# Termolecular transition-state theory: a rate that can fall on heating

Three gas molecules react in a single event, $\mathrm{A+B+C\to products}$, by passing over one saddle point of their potential energy surface. Let $[\mathrm X]$ be the number density of free molecules of species X, and let $r$ be the number of reactive events per unit volume and time. The termolecular rate constant $k$ is defined by

$$r=k\,[\mathrm A][\mathrm B][\mathrm C]. \tag{1}$$

Its dimension is volume squared per time. For three identical molecules the definition reads $r=k[\mathrm A]^3$, with $r$ still counting events. A *negative temperature dependence* means $dk/dT<0$: the rate falls on heating at fixed number densities.

Answer each **Predict** prompt before reading on.

## 1. Premises and conventions

The reaction coordinate $s$ is the unstable normal coordinate at the saddle point. The dividing surface $s=0$ separates reactants from products. The configurations on it form the transition state (TS), marked $\ddagger$.

1. **Ideal gas.** The gas is dilute, obeys Boltzmann statistics at temperature $T$, and reacts on one nondegenerate electronic surface.
2. **Equilibrium.** States that cross the dividing surface toward products have the populations they would have in equilibrium with the reactants.
3. **Classical passage.** Motion along $s$ is separable and classical, so there is no tunnelling. Every forward crossing gives products, with no recrossing.
4. **Separable motions.** Translations, overall rotations and free internal rotations are independent and classical, with constant moments of inertia. Vibrations are quantum harmonic oscillators.

The symbol $Q_{\mathrm X}$ denotes a partition function **per unit volume**, with energies measured from the ground level of X, which includes its zero-point energy. The TS partition function $Q_\ddagger$ follows the same convention and omits the motion along $s$. The barrier is the difference of ground levels,

$$E_0=\Delta V+\tfrac12\sum_{\ddagger}\hbar\omega_i-\tfrac12\sum_{\mathrm R}\hbar\omega_j .$$

Here $\Delta V$ is the potential energy of the saddle point relative to the three separated molecules. The sums run over the stable vibrations of the TS and over the vibrations of all three reactants (R).

The barrier $E_0$ may have either sign. If $E_0<0$, some TS states lie below the ground level of the separated reactants, and energy conservation bars an isolated triple from reaching them. Premise 2 then includes energy exchange with an inert bath gas.

The symmetry number $\sigma_{\mathrm X}$ counts the proper rotations, including the identity, that carry a molecule into itself by permuting identical nuclei. For the TS, $\sigma_\ddagger$ counts those that also preserve the direction of crossing, because the states being counted move forward.

## 2. The population at the dividing surface

> **Predict.** A rate is a population multiplied by a frequency of passage. In which of these two factors does the number of reactants appear?

It appears in the population. By premise 1, a species with ground level $E_{\mathrm X}$ has the ideal-gas chemical potential

$$\mu_{\mathrm X}=E_{\mathrm X}+k_BT\ln\frac{[\mathrm X]}{Q_{\mathrm X}}. \tag{2}$$

Take a thin slab of thickness $\delta$ along $s$ at the dividing surface. Select the complexes in it whose momentum along $s$ lies between $p$ and $p+dp$, with $p>0$. A classical degree of freedom has one state per phase-space area $h$, so this selection contains $\delta\,dp/h$ states of the reaction coordinate. With $m_s$ the mass for motion along $s$, the selected complexes have the partition function per unit volume

$$Q_\ddagger\,\frac{\delta\,dp}{h}\,e^{-p^2/2m_sk_BT}.$$

Premise 2 sets their chemical potential equal to $\mu_{\mathrm A}+\mu_{\mathrm B}+\mu_{\mathrm C}$. Insert Eq. (2) on both sides, divide by $k_BT$ and exponentiate. Their number density is

$$d[\ddagger]=[\mathrm A][\mathrm B][\mathrm C]\,\frac{Q_\ddagger\,e^{-E_0/k_BT}}{Q_{\mathrm A}Q_{\mathrm B}Q_{\mathrm C}}\;\frac{\delta\,dp}{h}\,e^{-p^2/2m_sk_BT}. \tag{3}$$

Each reactant has contributed one factor $[\mathrm X]/Q_{\mathrm X}$.

## 3. From population to rate

> **Predict.** The thickness $\delta$ is arbitrary, and $m_s$ depends on how $s$ is scaled. Can either remain in the rate?

Both cancel. A complex with speed $p/m_s$ traverses the slab in the time $m_s\delta/p$, so the selected complexes give $(p/m_s\delta)\,d[\ddagger]$ crossings per unit volume and time. This removes $\delta$. By premise 3 each forward crossing is one event, so $r$ is the integral over $p>0$. Substituting $\varepsilon=p^2/2m_s$, with $d\varepsilon=p\,dp/m_s$, removes the mass:

$$\frac1h\int_0^\infty\frac{p}{m_s}\,e^{-p^2/2m_sk_BT}\,dp=\frac1h\int_0^\infty e^{-\varepsilon/k_BT}\,d\varepsilon=\frac{k_BT}{h}. \tag{4}$$

Combining Eqs. (3) and (4) and comparing with Eq. (1) gives the termolecular rate constant:

$$\boxed{k=\frac{k_BT}{h}\,\frac{Q_\ddagger}{Q_{\mathrm A}Q_{\mathrm B}Q_{\mathrm C}}\,e^{-E_0/k_BT}} \tag{5}$$

Each $Q$ is an inverse volume, so the quotient is a volume squared, as Eq. (1) requires. We write $k=\mathcal A(T)\,e^{-E_0/k_BT}$ and call $\mathcal A$ the prefactor. By premise 4, each $Q$ in it is a product of translational, rotational and vibrational factors, which can be examined in turn.

## 4. Translations

A classical momentum $P$ with inertia $M$, which may be a mass or a moment of inertia, contributes the Gaussian integral

$$g(M)=\frac1h\int_{-\infty}^{\infty}e^{-P^2/2Mk_BT}\,dP=\frac{\sqrt{2\pi Mk_BT}}{h}. \tag{6}$$

Every free classical motion therefore supplies a factor $T^{1/2}$. Translation in three dimensions gives $g(M)^3$ per unit volume.

> **Predict.** Three free molecules become one complex. How many translational degrees of freedom disappear, and what power of $T$ results?

Nine translations become three, so six disappear and the power is $T^{-3}$. With the total mass $M_{\mathrm t}=m_{\mathrm A}+m_{\mathrm B}+m_{\mathrm C}$, the translational part of the quotient in Eq. (5) is

$$\frac{g(M_{\mathrm t})^3}{g(m_{\mathrm A})^3g(m_{\mathrm B})^3g(m_{\mathrm C})^3}=\left(\frac{M_{\mathrm t}}{m_{\mathrm A}m_{\mathrm B}m_{\mathrm C}}\right)^{3/2}\left(\frac{h^2}{2\pi k_BT}\right)^{3}. \tag{7}$$

To identify the six motions, let $\mathbf v_{\mathrm{cm}}$ be the velocity of the overall centre of mass and $\mathbf v_{\mathrm{AB}}$ that of the centre of mass of A and B. The translational kinetic energy separates as

$$\tfrac12M_{\mathrm t}v_{\mathrm{cm}}^2+\tfrac12m_1|\mathbf v_{\mathrm B}-\mathbf v_{\mathrm A}|^2+\tfrac12m_2|\mathbf v_{\mathrm C}-\mathbf v_{\mathrm{AB}}|^2,$$

with the reduced masses

$$m_1=\frac{m_{\mathrm A}m_{\mathrm B}}{m_{\mathrm A}+m_{\mathrm B}},\qquad m_2=\frac{(m_{\mathrm A}+m_{\mathrm B})\,m_{\mathrm C}}{M_{\mathrm t}}.$$

Since $m_1m_2=m_{\mathrm A}m_{\mathrm B}m_{\mathrm C}/M_{\mathrm t}$, Eq. (7) equals $1/[g(m_1)^3g(m_2)^3]$. The centre-of-mass motion has cancelled. What remains is **two relative translations**, B relative to A and C relative to the pair, each contributing $T^{-3/2}$.

## 5. Rotations and the frozen-vibration exponent

A classical rotational partition function has one factor $g$ for each angular momentum component. These are multiplied by the measure of the orientations and divided by the symmetry number. The measure is $4\pi$ for a linear molecule, $8\pi^2$ for a nonlinear one and $2\pi$ for an internal rotor. With $h=2\pi\hbar$,

$$q_{\mathrm{lin}}=\frac{4\pi}{\sigma}\,g(I)^2=\frac{2Ik_BT}{\sigma\hbar^2},$$

$$q_{\mathrm{nonlin}}=\frac{8\pi^2}{\sigma}\,g(I_1)g(I_2)g(I_3)=\frac{\sqrt\pi}{\sigma}\left(\frac{T}{\Theta}\right)^{3/2}, \tag{8}$$

$$q_{\mathrm{int}}=\frac{2\pi}{\sigma_{\mathrm{int}}}\,g(I_{\mathrm{int}})=\frac{\sqrt{2\pi I_{\mathrm{int}}k_BT}}{\sigma_{\mathrm{int}}\hbar}.$$

Here $I_1,I_2,I_3$ are the principal moments of inertia, and $\Theta=\hbar^2/[2k_B(I_1I_2I_3)^{1/3}]$ is the mean rotational temperature. The internal rotor has the reduced moment $I_{\mathrm{int}}$ and $\sigma_{\mathrm{int}}$ equivalent positions in a full turn.

A vibration, measured from its zero-point level, gives a geometric series:

$$q_{\mathrm{vib}}=\sum_{j=0}^\infty e^{-jx}=\frac1{1-e^{-x}},\qquad x=\frac{\hbar\omega}{k_BT}. \tag{9}$$

The *frozen limit* is $x\to\infty$ for every vibration, in which each $q_{\mathrm{vib}}\to1$.

> **Predict.** Three diatomic molecules form a rigid nonlinear TS, and all vibrations are frozen. Collect the powers of $T$ in $\mathcal A$. What changes if one torsion of the TS becomes a free rotation?

The flux factor gives $T$, the relative translations $T^{-3}$, the TS rotation $T^{3/2}$ and the three linear rotors $T^{-3}$. Hence

$$k\propto T^{\,1-3+3/2-3}\,e^{-E_0/k_BT}=T^{-7/2}\,e^{-E_0/k_BT}. \tag{10}$$

A free internal rotor in the TS replaces the factor 1 of a frozen torsion by $q_{\mathrm{int}}\propto T^{1/2}$. **Each such rotor adds $+\tfrac12$ to the exponent.** A free rotor in a reactant stands in the denominator and subtracts $\tfrac12$.

In general, let $d_\ddagger$ count the rotational degrees of freedom of the TS, overall and internal, and let $d_{\mathrm R}$ count those of the three reactants together. The frozen prefactor is proportional to $T^{n_0}$, with

$$n_0=-2+\tfrac12\,(d_\ddagger-d_{\mathrm R}). \tag{11}$$

| Reactants | Transition state | $d_{\mathrm R}$ | $d_\ddagger$ | $n_0$ |
|---|---|---|---|---|
| three atoms | rigid, nonlinear | 0 | 3 | $-1/2$ |
| three diatoms | rigid, linear | 6 | 2 | $-4$ |
| three diatoms | rigid, nonlinear | 6 | 3 | $-7/2$ |
| three diatoms | nonlinear, one free rotor | 6 | 4 | $-3$ |
| three rigid nonlinear molecules | rigid, nonlinear | 9 | 3 | $-5$ |

## 6. When does the rate constant fall?

> **Predict.** Every exponent in the table is negative. Is that enough to make $k$ decrease with temperature?

It is not, because the barrier and the vibrations also contribute to the slope. Differentiating Eq. (9), with $dx/d\ln T=-x$, gives

$$\frac{d\ln q_{\mathrm{vib}}}{d\ln T}=\frac{x}{e^x-1}\equiv\phi(x).$$

Because $e^x-1>x$ for $x>0$, the function $\phi$ lies between 0 and 1. It tends to 0 in the frozen limit and to 1 in the classical limit $x\to0$. The local exponent of the prefactor is therefore

$$n(T)\equiv\frac{d\ln\mathcal A}{d\ln T}=n_0+\sum_\ddagger\phi(x_i)-\sum_{\mathrm R}\phi(x_j). \tag{12}$$

Define the Arrhenius activation energy by $E_a=k_BT^2\,d\ln k/dT$. From $\ln k=\ln\mathcal A-E_0/k_BT$,

$$E_a=E_0+n(T)\,k_BT. \tag{13}$$

The slope $dk/dT$ has the sign of $E_a$, so

$$\boxed{\frac{dk}{dT}<0\quad\Longleftrightarrow\quad E_0<-n(T)\,k_BT} \tag{14}$$

In the frozen limit with $n_0<0$, there are two cases. If $E_0\le0$, the rate constant falls throughout the frozen range. If $E_0>0$, the frozen expression rises to a maximum at

$$T_{\max}=\frac{E_0}{|n_0|\,k_B} \tag{15}$$

and falls beyond it. For three diatoms and a rigid nonlinear TS, $E_a=E_0-\tfrac72k_BT$ and $T_{\max}=2E_0/7k_B$.

> **Predict.** How can the activation energy be negative when the barrier is positive?

The activation energy is a difference of *mean* energies. For any canonical partition function, $k_BT^2\,d\ln Q/dT$ is the mean energy $\langle\epsilon\rangle$ above the ground level. Differentiating Eq. (5) thus gives

$$E_a=\big(E_0+k_BT+\langle\epsilon\rangle_\ddagger\big)-\langle\epsilon\rangle_{\mathrm R}.$$

The separate term $k_BT$ is the mean of $\varepsilon$ under the flux weight $e^{-\varepsilon/k_BT}$ of Eq. (4). The bracket is therefore the mean energy of the complexes that cross.

Three frozen diatoms have nine translations and six rotations, which hold $\tfrac{15}2k_BT$. The crossing complexes hold $E_0+k_BT+3k_BT$. When $E_0<\tfrac72k_BT$, the triples that react have less energy than the average triple. Heating shifts the population toward higher energies and lowers the rate.

> **Predict.** Does the exponent stay negative when all vibrations become classical?

For $N$ atoms in all, the reactants have $3N-9-d_{\mathrm R}$ vibrations. The TS has $3N-4-d_\ddagger$, since three translations and the reaction coordinate are removed. By Eq. (11), the TS has an excess of $5-(d_\ddagger-d_{\mathrm R})=1-2n_0$ vibrations. Each $\phi$ tends to 1, so Eq. (12) tends to

$$n_\infty=n_0+(1-2n_0)=1-n_0. \tag{16}$$

The exponent $-7/2$ becomes $+9/2$. Within premises 1–4, a negative $n_0$ implies a positive $n_\infty$, and Eq. (13) then makes $E_a$ positive at sufficiently high temperature.

## 7. The same rate from two successive steps

Suppose that A and B first form a complex AB, whose ground level lies $D_0>0$ below that of A + B. Let AB remain in equilibrium with A and B, and let it react with C through the same TS:

$$\mathrm{A+B\rightleftharpoons AB},\qquad \mathrm{AB+C\to\ddagger\to products}.$$

> **Predict.** Does a more strongly bound AB increase the rate, if the TS and the densities of free A, B and C are held fixed?

It does not. Setting $\mu_{\mathrm{AB}}=\mu_{\mathrm A}+\mu_{\mathrm B}$ and using Eq. (2) gives

$$K_{\mathrm{AB}}=\frac{[\mathrm{AB}]}{[\mathrm A][\mathrm B]}=\frac{Q_{\mathrm{AB}}}{Q_{\mathrm A}Q_{\mathrm B}}\,e^{D_0/k_BT}.$$

Measured from AB + C, the barrier is $E_0+D_0$. Repeating Sections 2 and 3 with the chemical potential $\mu_{\mathrm{AB}}+\mu_{\mathrm C}$ gives the bimolecular rate constant

$$k_2=\frac{k_BT}{h}\,\frac{Q_\ddagger}{Q_{\mathrm{AB}}Q_{\mathrm C}}\,e^{-(E_0+D_0)/k_BT}.$$

The rate is $r=k_2[\mathrm{AB}][\mathrm C]=K_{\mathrm{AB}}k_2[\mathrm A][\mathrm B][\mathrm C]$. Both $Q_{\mathrm{AB}}$ and $D_0$ cancel in the product:

$$K_{\mathrm{AB}}\,k_2=\frac{k_BT}{h}\,\frac{Q_\ddagger}{Q_{\mathrm A}Q_{\mathrm B}Q_{\mathrm C}}\,e^{-E_0/k_BT}=k. \tag{17}$$

Under these premises the rate cannot distinguish a simultaneous encounter from two successive ones. The routes through AC + B and BC + A also give Eq. (17). Each expression counts the whole flux through the same surface, so they must not be added.

For frozen diatoms with a rigid nonlinear AB and TS, the powers of $T$ are $-\tfrac32+\tfrac32-2=-2$ in $K_{\mathrm{AB}}$ and $1-\tfrac32+\tfrac32-\tfrac32-1=-\tfrac32$ in $k_2$. The activation energy splits accordingly:

$$E_a=\underbrace{(-D_0-2k_BT)}_{K_{\mathrm{AB}}}+\underbrace{\big(E_0+D_0-\tfrac32k_BT\big)}_{k_2}=E_0-\tfrac72k_BT .$$

For $\tfrac32k_BT-D_0<E_0<\tfrac72k_BT$, the constant $k_2$ rises on heating while $k$ falls, because the loss of AB outweighs the faster second step.

## 8. Numerical illustration: proton relay among three water molecules

Consider a model of water vapour as a process gas. Three H₂O molecules form a ring, and each passes one proton to its neighbour. The products are again three H₂O molecules, and $r=k[\mathrm{H_2O}]^3$ counts these relay events. The geometries, wavenumbers and barriers below are assumed. The results belong to this model under premises 1–4, including classical passage of the protons.

**Monomer.** Take $m_{\mathrm H}=$ 1 amu, $m_{\mathrm O}=$ 16 amu and $m=2m_{\mathrm H}+m_{\mathrm O}$. Assume a bond length $b=$ 1.0 Å and a bond angle $\theta=$ 105°. The principal moments about the centre of mass are

$$I_1=2m_{\mathrm H}b^2\sin^2\frac\theta2,\qquad I_2=\frac{2m_{\mathrm H}m_{\mathrm O}}{m}\,b^2\cos^2\frac\theta2,\qquad I_3=I_1+I_2 .$$

They equal 1.26, 0.659 and 1.92 amu Å², which gives $\Theta=$ 20.8 K.

**Transition state.** Assume a rigid planar ring, with the oxygen atoms on an equilateral triangle of side $a=$ 2.4 Å. A bridging proton sits at the midpoint of each side. One outer hydrogen points radially outward from each oxygen at the distance $b$. The reaction coordinate is taken to be the joint circulation of the three bridging protons. The moment about the threefold axis is

$$I_z=3\left[m_{\mathrm O}\frac{a^2}{3}+m_{\mathrm H}\frac{a^2}{12}+m_{\mathrm H}\Big(\frac{a}{\sqrt3}+b\Big)^2\right].$$

The two in-plane moments are equal by symmetry, so the perpendicular-axis theorem makes each $I_z/2$. This gives $I_z=$ 111 amu Å² and $\Theta_\ddagger=$ 0.348 K.

**Vibrations.** Assume that each monomer has one mode at 1600 cm⁻¹ and two at 3800 cm⁻¹. The nine-atom TS has $27-7=20$ stable modes. Assume six at 500 cm⁻¹, three at 700 cm⁻¹, eight at 1500 cm⁻¹ and three at 3800 cm⁻¹. A wavenumber $\tilde\nu$ corresponds to $x=hc\tilde\nu/k_BT$, with $c$ the speed of light.

> **Predict.** What are the frozen exponent and the symmetry factor $\sigma^3/\sigma_\ddagger$ for this relay?

The reactants are nonlinear, so Eq. (11) gives $n_0=-5$, and Eq. (16) gives $n_\infty=6$. Each monomer has $\sigma=2$. Six rotations carry the ring into itself, but the three half-turns about in-plane axes reverse the circulation. Hence $\sigma_\ddagger=3$, and the factor is $8/3$.

A direct count confirms this factor. A given triple has $2^3$ choices of transferred protons and two senses of circulation, making 16 channels. Counting unordered triples of identical molecules brings a divisor $3!$, and $16/3!=8/3$.

For a TS of mass $3m$, Eq. (7) becomes $3^{3/2}\Lambda^6$, where $\Lambda=h/\sqrt{2\pi mk_BT}$. Inserting this and Eqs. (8) and (9) into Eq. (5) gives

$$\mathcal A=\frac{8\sqrt3}{\pi}\,\frac{k_BT}{h}\,\Lambda^6\left(\frac\Theta T\right)^3\left(\frac{\Theta}{\Theta_\ddagger}\right)^{3/2}W,\qquad W=\frac{\prod_{\mathrm R}(1-e^{-x_j})}{\prod_\ddagger(1-e^{-x_i})}.$$

At 300 K, $\Lambda=$ 0.238 Å and the vibrational factor is $W=$ 1.98, so that $\mathcal A=$ 1.51 × 10⁻³⁹ cm⁶ s⁻¹. Equation (12) gives $n=$ −3.17. With energies quoted per mole, the threshold $-nk_BT$ of Eq. (14) is 7.90 kJ/mol.

> **Predict.** Compare an assumed low barrier, $E_0=$ 5 kJ/mol, with an assumed high barrier, $E_0=$ 40 kJ/mol. Which gives a falling rate constant at 300 K, and does the fall continue on further heating?

| $T$ (K) | $n(T)$ | $-nk_BT$ (kJ/mol) | $k$, low barrier (cm⁶ s⁻¹) | $k$, high barrier (cm⁶ s⁻¹) |
|---|---|---|---|---|
| 200 | -4.29 | 7.14 | 3.44 × 10⁻⁴⁰ | 2.49 × 10⁻⁴⁹ |
| 300 | -3.17 | 7.90 | 2.03 × 10⁻⁴⁰ | 1.63 × 10⁻⁴⁶ |
| 400 | -2.05 | 6.83 | 1.57 × 10⁻⁴⁰ | 4.22 × 10⁻⁴⁵ |
| 500 | -1.06 | 4.40 | 1.50 × 10⁻⁴⁰ | 3.30 × 10⁻⁴⁴ |
| 600 | -0.19 | 0.92 | 1.63 × 10⁻⁴⁰ | 1.46 × 10⁻⁴³ |

The exponent is negative at all five temperatures. The high barrier nevertheless exceeds the threshold in every row, so its rate constant rises, with $E_a=$ 32.1 kJ/mol at 300 K.

The low barrier lies below the threshold in the first three rows. At 300 K it gives $E_a=$ −2.90 kJ/mol, and its rate constant falls by a factor of 2.19 between 200 K and 400 K.

With frozen vibrations, Eq. (15) would put the low-barrier maximum at 120 K, and $k$ would fall across the whole table. Thermal excitation of the TS vibrations instead raises $n(T)$ until the threshold drops below $E_0$. The model's low-barrier rate constant therefore passes through a minimum at 479 K, where $E_0+n(T)k_BT=0$.

The sign changes of $E_a=E_0+n(T)k_BT$ appear as turning points when $k$ is plotted against $T$ for the low barrier, $E_0=$ 5 kJ/mol, both for the full model and with frozen vibrations ($W=1$). Both curves peak near 120 K, where the vibrations are barely excited. The frozen curve then keeps falling, whereas the full rate constant falls only as far as 479 K and rises again beyond it.

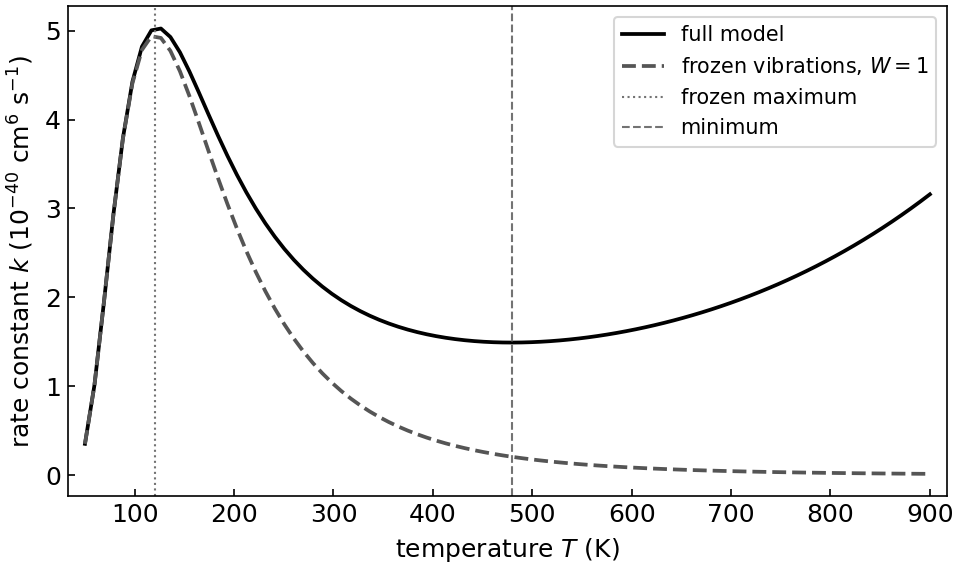

